# Coulomb energies of the terms of $p^n$

**Result.** Let $n$ electrons occupy one $p$ shell, $0\le n\le 6$. Their mutual Coulomb repulsion gives every term with total orbital angular momentum $L$ and total spin $S$ the energy

$$E(n,L,S)=\frac{n(n-1)}{2}F_0+F_2\left[\frac{5n(4-n)}{2}-\frac32L(L+1)-6S(S+1)\right].$$

Two ratios of term separations follow, in which neither $F_0$ nor $F_2$ appears:

$$\frac{E(^1S)-E(^1D)}{E(^1D)-E(^3P)}=\frac32\quad(p^2,\ p^4),\qquad
\frac{E(^2P)-E(^2D)}{E(^2D)-E(^4S)}=\frac23\quad(p^3).$$

**Premises and conventions.** All electrons of the shell share one normalised radial function $R(r)=P(r)/r$. The repulsion within the shell is evaluated inside the configuration $p^n$; spin-orbit coupling and mixing with other configurations are left out. Angular momenta are in units of $\hbar$. The Slater integrals are energies,

$$F^k=\frac{e^2}{4\pi\varepsilon_0}\int_0^\infty\!\!\int_0^\infty\frac{r_<^k}{r_>^{k+1}}\,P(r_1)^2P(r_2)^2\,dr_1\,dr_2,$$

where $r_<$ and $r_>$ are the smaller and the larger of $r_1,r_2$. The abbreviations are $F_0=F^0$ and $F_2=F^2/25$. The integrand is nowhere negative, and for a normalised $P$ it does not vanish throughout, so $F_2>0$.

The proof first turns the repulsion of one pair into an operator in $\mathbf l_1\cdot\mathbf l_2$, then uses antisymmetry to make this operator linear, and finally sums it over all pairs.

## Problem 1: the repulsion of one pair as an operator

Show that within the $p$ shell the repulsion of electrons 1 and 2 acts as

$$g_{12}=F_0+F_2\,(6X^2+3X-8),\qquad X=\mathbf l_1\cdot\mathbf l_2 .$$

**Solution.** The multipole expansion of the inverse distance is

$$\frac1{r_{12}}=\sum_{k}\frac{r_<^k}{r_>^{k+1}}P_k(\mathbf n_1\cdot\mathbf n_2),$$

with unit vectors $\mathbf n_i=\mathbf r_i/r_i$. Between two $p$ functions of the same electron, parity removes odd $k$, and the triangle rule removes $k>2$. What remains is $k=0$ and $k=2$. Because the radial function is common, the radial factor of every matrix element is $F^0$ or $F^2$.

Write the quadrupole part with the symmetric traceless tensor $Q_{ab}=n_an_b-\frac13\delta_{ab}$:

$$P_2(\mathbf n_1\cdot\mathbf n_2)=\frac32(\mathbf n_1\cdot\mathbf n_2)^2-\frac12=\frac32\sum_{ab}Q_{ab}(1)\,Q_{ab}(2).$$

By the Wigner–Eckart theorem, $Q_{ab}$ restricted to $l=1$ is proportional to the symmetric traceless tensor built from $\mathbf l$,

$$T_{ab}=\frac12(l_al_b+l_bl_a)-\frac23\delta_{ab},$$

where $\mathbf l^2=2$ has been used. One matrix element fixes the factor. In the state $m=0$ the angular density is $\frac{3}{4\pi}\cos^2\theta$, so

$$\langle Q_{zz}\rangle=\frac35-\frac13=\frac4{15},\qquad \langle T_{zz}\rangle=-\frac23 .$$

Hence $Q_{ab}=-\frac25T_{ab}$, and $P_2$ becomes $\frac{6}{25}\sum_{ab}T_{ab}(1)T_{ab}(2)$.

To contract the tensors, use that $T_{ab}(2)$ is symmetric and traceless:

$$\sum_{ab}T_{ab}(1)T_{ab}(2)=\frac12\Big[X^2+\sum_{ab}l_{1a}l_{1b}\,l_{2b}l_{2a}\Big]-\frac43 .$$

In the second sum, exchange the last two factors. The commutator $[l_{2b},l_{2a}]=-i\sum_c\epsilon_{abc}l_{2c}$ and the relation $\sum_{ab}\epsilon_{abc}l_{1a}l_{1b}=i\,l_{1c}$ give

$$\sum_{ab}l_{1a}l_{1b}\,l_{2b}l_{2a}=X^2+X .$$

The contraction is therefore $X^2+\frac12X-\frac43$. Multiplication by $\frac6{25}F^2=6F_2$ gives the stated operator.

## Problem 2: the three energies of $p^2$

Find the allowed terms of $p^2$ and their energies.

**Solution.** For a pair coupled to $L$,

$$X=\frac12\left[L(L+1)-4\right],$$

which is $1$, $-1$, $-2$ for $L=2,1,0$. The orbital functions with $L=2$ and $L=0$ are symmetric under exchange, and those with $L=1$ are antisymmetric. The total function must be antisymmetric, so the symmetric orbital functions take the singlet and the antisymmetric ones take the triplet. Insertion of $X$ into $g_{12}$ gives:

| Term | $X$ | $6X^2+3X-8$ | Energy |
|---|---|---|---|
| $^3P$ | $-1$ | $6-3-8$ | $F_0-5F_2$ |
| $^1D$ | $1$ | $6+3-8$ | $F_0+F_2$ |
| $^1S$ | $-2$ | $24-6-8$ | $F_0+10F_2$ |

The numbers of states are $9$, $5$ and $1$. Their sum is $15$, the number of ways to place two electrons in six spin orbitals.

## Problem 3: antisymmetry makes the operator linear

Show that on every function antisymmetric in electrons 1 and 2

$$g_{12}=F_0+F_2\,(-5-3\,\mathbf l_1\cdot\mathbf l_2-12\,\mathbf s_1\cdot\mathbf s_2).$$

**Solution.** Let $\Pi^{\rm orb}$ exchange the orbital coordinates of the two electrons and $\Pi^{\rm spin}$ their spins. For two $p$ electrons

$$\Pi^{\rm orb}=X^2+X-1,$$

since the right side equals $1,-1,1$ for $L=2,1,0$, in agreement with the symmetries of Problem 2. For two spins one half

$$\Pi^{\rm spin}=\frac12+2\,\mathbf s_1\cdot\mathbf s_2,$$

since $\mathbf s_1\cdot\mathbf s_2$ is $\frac14$ in the triplet and $-\frac34$ in the singlet, which gives $1$ and $-1$.

An antisymmetric function $\Psi$ obeys $\Pi^{\rm orb}\Pi^{\rm spin}\Psi=-\Psi$. Because $(\Pi^{\rm spin})^2=1$ and the two exchanges commute, $\Pi^{\rm orb}\Psi=-\Pi^{\rm spin}\Psi$. Thus, acting on $\Psi$,

$$X^2=\frac12-X-2\,\mathbf s_1\cdot\mathbf s_2 .$$

Substitution into the operator of Problem 1 gives

$$6X^2+3X-8=3-6X-12\,\mathbf s_1\cdot\mathbf s_2+3X-8=-5-3X-12\,\mathbf s_1\cdot\mathbf s_2 .$$

The repulsion contains no spin operator. The term in $\mathbf s_1\cdot\mathbf s_2$ arises because antisymmetry ties the spin symmetry of a pair to its orbital symmetry.

$X$ is treated as a continuous variable in the plot, which shows the factor of $F_2$ in the quadratic form of Problem 1 and in the linear form, with $\mathbf s_1\cdot\mathbf s_2$ fixed at $-\frac34$ for the singlet and at $\frac14$ for the triplet. The parabola meets the singlet line at $X=-2$ and $X=1$, the values of $^1S$ and $^1D$, and the triplet line at $X=-1$, the value of $^3P$. The two forms thus agree on the allowed terms, although they differ as functions of $X$.

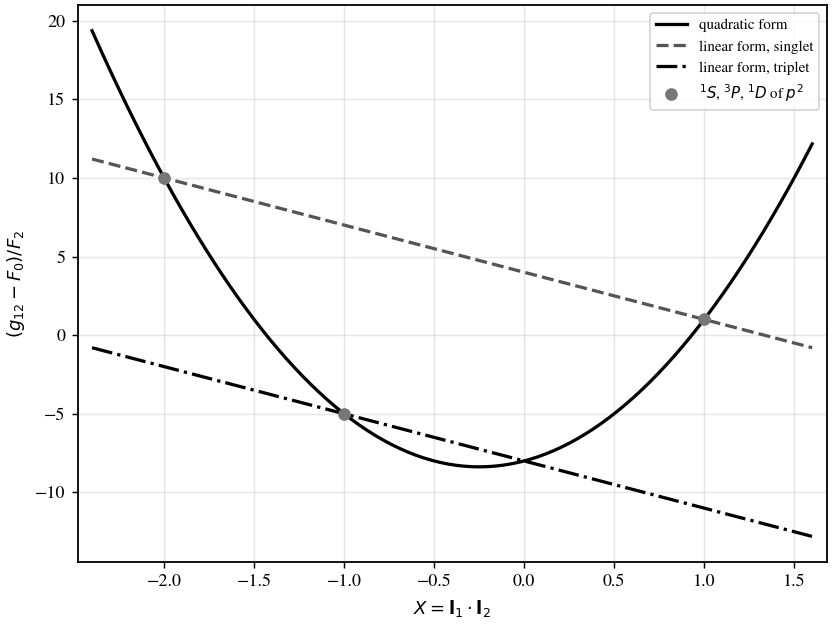

## Problem 4: the sum over all pairs

Derive the closed formula for $p^n$.

**Solution.** A function of $p^n$ is antisymmetric in each pair $i,j$. The linear form of Problem 3 can therefore replace $g_{ij}$ in every term of the sum over pairs. Squaring $\mathbf L=\sum_i\mathbf l_i$ and $\mathbf S=\sum_i\mathbf s_i$, with $\mathbf l_i^2=2$ and $\mathbf s_i^2=\frac34$, gives

$$\sum_{i<j}\mathbf l_i\cdot\mathbf l_j=\frac12\left[L(L+1)-2n\right],\qquad
\sum_{i<j}\mathbf s_i\cdot\mathbf s_j=\frac12\left[S(S+1)-\frac{3n}4\right].$$

There are $n(n-1)/2$ pairs. The factor of $F_2$ in the total energy is

$$-\frac{5n(n-1)}2-\frac32L(L+1)+3n-6S(S+1)+\frac{9n}2 .$$

The parts that depend on $n$ combine to

$$-\frac{5n^2}2+\frac{5n}2+\frac{15n}2=\frac{5n(4-n)}2 ,$$

which is the closed formula. The total repulsion has become a function of $\mathbf L^2$ and $\mathbf S^2$, so a state with definite $L$ and $S$ is an eigenstate of the repulsion restricted to $p^n$.

## Problem 5: terms and ratios for $p^2$, $p^3$ and $p^4$

List the terms of the three configurations, evaluate their energies and obtain the two ratios.

**Solution.** The terms of $p^2$ are those of Problem 2.

For $p^4$, pair each determinant with the one that occupies the two spin orbitals left empty. A full shell has $M_L=M_S=0$, so the partners have opposite values of $M_L$ and of $M_S$. The set of these values in $p^2$ is unchanged by reversal of both signs. Hence $p^4$ has the same terms as $p^2$: $^3P$, $^1D$, $^1S$.

For $p^3$, the value $M_S=\frac32$ occurs once, with $M_L=0$, and belongs to $^4S$. For $M_S=\frac12$, two electrons have spin up and one has spin down. The spin-up pair has $M_L=1,0,-1$ and the third electron has $m=1,0,-1$, so the sums are

$$2,\ 1,\ 1,\ 0,\ 0,\ 0,\ -1,\ -1,\ -2 .$$

One zero belongs to $^4S$. The other eight values form one $D$ and one $P$ series, which are $^2D$ and $^2P$.

The closed formula then gives these factors of $F_2$:

| Configuration | Term | $\frac52n(4-n)$ | $-\frac32L(L+1)$ | $-6S(S+1)$ | Sum |
|---|---|---|---|---|---|
| $p^2$ | $^3P$ | $10$ | $-3$ | $-12$ | $-5$ |
| $p^2$ | $^1D$ | $10$ | $-9$ | $0$ | $1$ |
| $p^2$ | $^1S$ | $10$ | $0$ | $0$ | $10$ |
| $p^3$ | $^4S$ | $\frac{15}2$ | $0$ | $-\frac{45}2$ | $-15$ |
| $p^3$ | $^2D$ | $\frac{15}2$ | $-9$ | $-\frac92$ | $-6$ |
| $p^3$ | $^2P$ | $\frac{15}2$ | $-3$ | $-\frac92$ | $0$ |
| $p^4$ | $^3P$ | $0$ | $-3$ | $-12$ | $-15$ |
| $p^4$ | $^1D$ | $0$ | $-9$ | $0$ | $-9$ |
| $p^4$ | $^1S$ | $0$ | $0$ | $0$ | $0$ |

For $p^2$ and $p^4$ the successive separations are $6F_2$ and $9F_2$, with ratio $9/6=3/2$. For $p^3$ they are $9F_2$ and $6F_2$, with ratio $6/9=2/3$. Since $F_2>0$, the terms within each configuration stand in order of rising energy.

## Problem 6: the mean energy of the configuration

Show that the mean over all states of $p^n$ with $n\ge2$ is

$$\bar E=\frac{n(n-1)}2(F_0-2F_2),$$

and locate the terms of $p^4$ relative to it.

**Solution.** The mean is the trace of the repulsion divided by the number of determinants. The diagonal element of a determinant is a sum over its occupied pairs of spin orbitals. Over all determinants of $p^n$, each pair of spin orbitals is occupied equally often. The mean is thus the number of pairs times the mean for $p^2$, whose factor of $F_2$ is

$$\frac{9(-5)+5(1)+1(10)}{15}=-2 .$$

For $p^4$ there are six pairs, so $\bar E=6F_0-12F_2$. The table of Problem 5 confirms this value:

$$\frac{9(-15)+5(-9)+1(0)}{15}=-12 .$$

Relative to the mean, $^3P$ lies at $-3F_2$, $^1D$ at $+3F_2$ and $^1S$ at $+12F_2$.

## Problem 7: $F^2$ for a nodeless $4p$ function

Take the model radial function $P(r)=N r^4e^{-\zeta r}$ and express $F^2$ through $\zeta$.

**Solution.** Put $x=2\zeta r$. The normalised radial density in $x$ is $x^8e^{-x}/8!$, and $r_<^2/r_>^3=2\zeta\,x_<^2/x_>^3$. The regions $x_1>x_2$ and $x_1<x_2$ contribute equally, so

$$F^2=\frac{e^2}{4\pi\varepsilon_0}\,\frac{4\zeta}{(8!)^2}\int_0^\infty y^{10}e^{-y}\int_y^\infty x^5e^{-x}\,dx\,dy .$$

Repeated integration by parts turns the inner integral into $5!\,e^{-y}\sum_{i=0}^{5}y^i/i!$. The outer integral can then be done term by term. With the Bohr radius $a_0$ and the Hartree energy $E_h=e^2/(4\pi\varepsilon_0a_0)$ the result is

$$F^2=\kappa\,\zeta a_0\,E_h,\qquad
\kappa=\frac{4\cdot5!}{(8!)^2}\sum_{i=0}^{5}\frac{(10+i)!}{i!\,2^{11+i}} .$$

The sum gives $\kappa$ = 0.1126.

## Problem 8: a model of the $4p^4$ shell of Se

Describe the configuration $4p^4$ of selenium by the radial function of Problem 7 with an assumed exponent $\zeta a_0$ = 2. Find the term separations due to repulsion within the shell.

**Solution.** Problem 7 gives $F^2$ = 6.13 eV, and hence $F_2=F^2/25$ = 0.245 eV. The closed formula with $n=4$ reduces to

$$E=6F_0-F_2\left[\frac32L(L+1)+6S(S+1)\right].$$

The constant $6F_0$ cancels from all separations. Problems 5 and 6 then give the model energies:

| Term | Above $^3P$ | Above $^3P$ (eV) | Relative to the mean (eV) |
|---|---|---|---|
| $^3P$ | $0$ | 0 | −0.735 |
| $^1D$ | $6F_2$ | 1.47 | 0.735 |
| $^1S$ | $15F_2$ | 3.68 | 2.94 |

The upper separation, $^1S-{}^1D$, is 2.21 eV, and the lower one, $^1D-{}^3P$, is 1.47 eV. Their ratio is $3/2$.

The energies in eV belong to the model, since they rest on the assumed exponent. They are proportional to $\zeta$, because $F^2$ is. The ratio does not contain $\zeta$: with any common radial function the upper separation is $9F_2$ and the lower one $6F_2$.